# Predicting the response of a tapered laser

A ridge section sends its mode into a taper of length $L$, which ends at a flat facet normal to the axis. **If you change the length, the ridge mode or the wavelength, how do the taper angle, astigmatism and feedback respond?**

## The model

The model is a GaSb-based laser at $\lambda=$ 2 µm with $L=$ 2000 µm. The lateral field at the ridge end is $e^{-x^2/w_0^2}$, with $w_0=$ 3 µm. The mode index $n=$ 3.6 and the facet's modal power reflectance $R=$ 1 % are assumed.

Premises: propagation is paraxial, $R$ is independent of lateral angle, and the taper acts as a uniform slab without net gain, loss or lateral guiding. The taper edges are drawn along the diffraction angle.

Each lateral wavenumber $k$ has amplitude $e^{-k^2w_0^2/4}$. A distance $z$ adds the factor $e^{-ik^2z/2K}$, with $K=2\pi n/\lambda$. Transforming back gives the beam radius

$$w(z)=w_0\sqrt{1+z^2/z_R^2},\qquad z_R=\frac{\pi n w_0^2}{\lambda}.$$

For $z\gg z_R$, the full angle inside the slab is

$$\theta=\frac{2w_0}{z_R}=\frac{2\lambda}{\pi n w_0}.$$

**Pause.** Where does the lateral source appear from outside?

Refraction conserves $k$. The phase $k^2L/2K$ equals that of an air path $L/n$, so the virtual source lies $L/n$ behind the facet. The vertically guided mode has its waist at the facet. The astigmatism is therefore $A=L/n$.

**Pause.** What path does the returning light cover?

It covers $2L$. Its normalised overlap with the ridge mode is

$$C=\frac{\int e^{-k^2w_0^2/2}\,e^{-ik^2L/K}\,dk}{\int e^{-k^2w_0^2/2}\,dk}=\frac{1}{\sqrt{1+iL/z_R}}.$$

The fraction of power returned to the ridge mode after one reflection is

$$F=R|C|^2=\frac{R}{\sqrt{1+(L/z_R)^2}}.$$

The feedback loss in decibels is $-10\log_{10}F$.

## Predict first

Here $L/z_R=$ 39.3, so the 1 under the root is small beside $(L/z_R)^2=$ 1540. Hence

$$F\approx\frac{\pi R n w_0^2}{\lambda L}.$$

Each change below starts from the original device. Everything not named stays fixed, except that the taper edges follow $\theta$. Cover the answers and predict the signs and factors.

1. **Double $L$.** $\theta$ stays, $A$ doubles, and $F$ roughly halves.
2. **Double $w_0$.** $\theta$ halves and $A$ stays. $F$ rises nearly fourfold, because $z_R$ quadruples.
3. **Raise $\lambda$ to 2.2 µm.** $\theta$ grows in proportion and $A$ stays. $F$ falls nearly as $1/\lambda$.
4. **Double $L$ and multiply $w_0$ by $\sqrt2$.** Does the feedback rise or fall? Neither: $L/z_R$ is unchanged. $A$ doubles, and $\theta$ falls by $\sqrt2$.

## Then calculate

The full formula for $F$ gives:

| Case | $\theta$ (degrees) | $A$ (µm) | Feedback loss (dB) |
|---|---:|---:|---:|
| Original | 6.75 | 556 | 35.9 |
| 1 | 6.75 | 1110 | 39.0 |
| 2 | 3.38 | 556 | 29.9 |
| 3 | 7.43 | 556 | 36.4 |
| 4 | 4.78 | 1110 | 35.9 |

The feedback factors $F_{\text{new}}/F_{\text{original}}$ for cases 1 to 3 are 0.5001, 3.981 and 0.9091. For case 4 the factor is 1.

The feedback loss is plotted against the ridge mode radius $w_0$ for the original and the doubled taper length, with $\lambda=$ 2 µm, $n=$ 3.6 and $R=$ 1 % held fixed. Along the lower curve, the loss falls by 6.00 dB from $w_0=$ 3 µm to 6.00 µm, as in case 2. Case 4 is a horizontal step from the lower curve at 3 µm to the upper one at 4.24 µm: the wider mode offsets the longer taper.

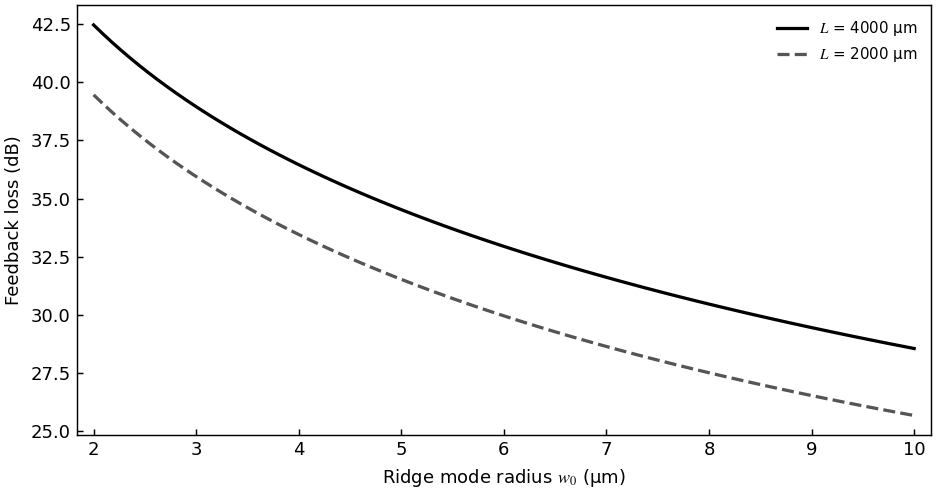

**Last check.** Halve $R$ alone. What changes? $F$ halves, which adds 3.01 dB of feedback loss, while $\theta$ and $A$ stay as they were.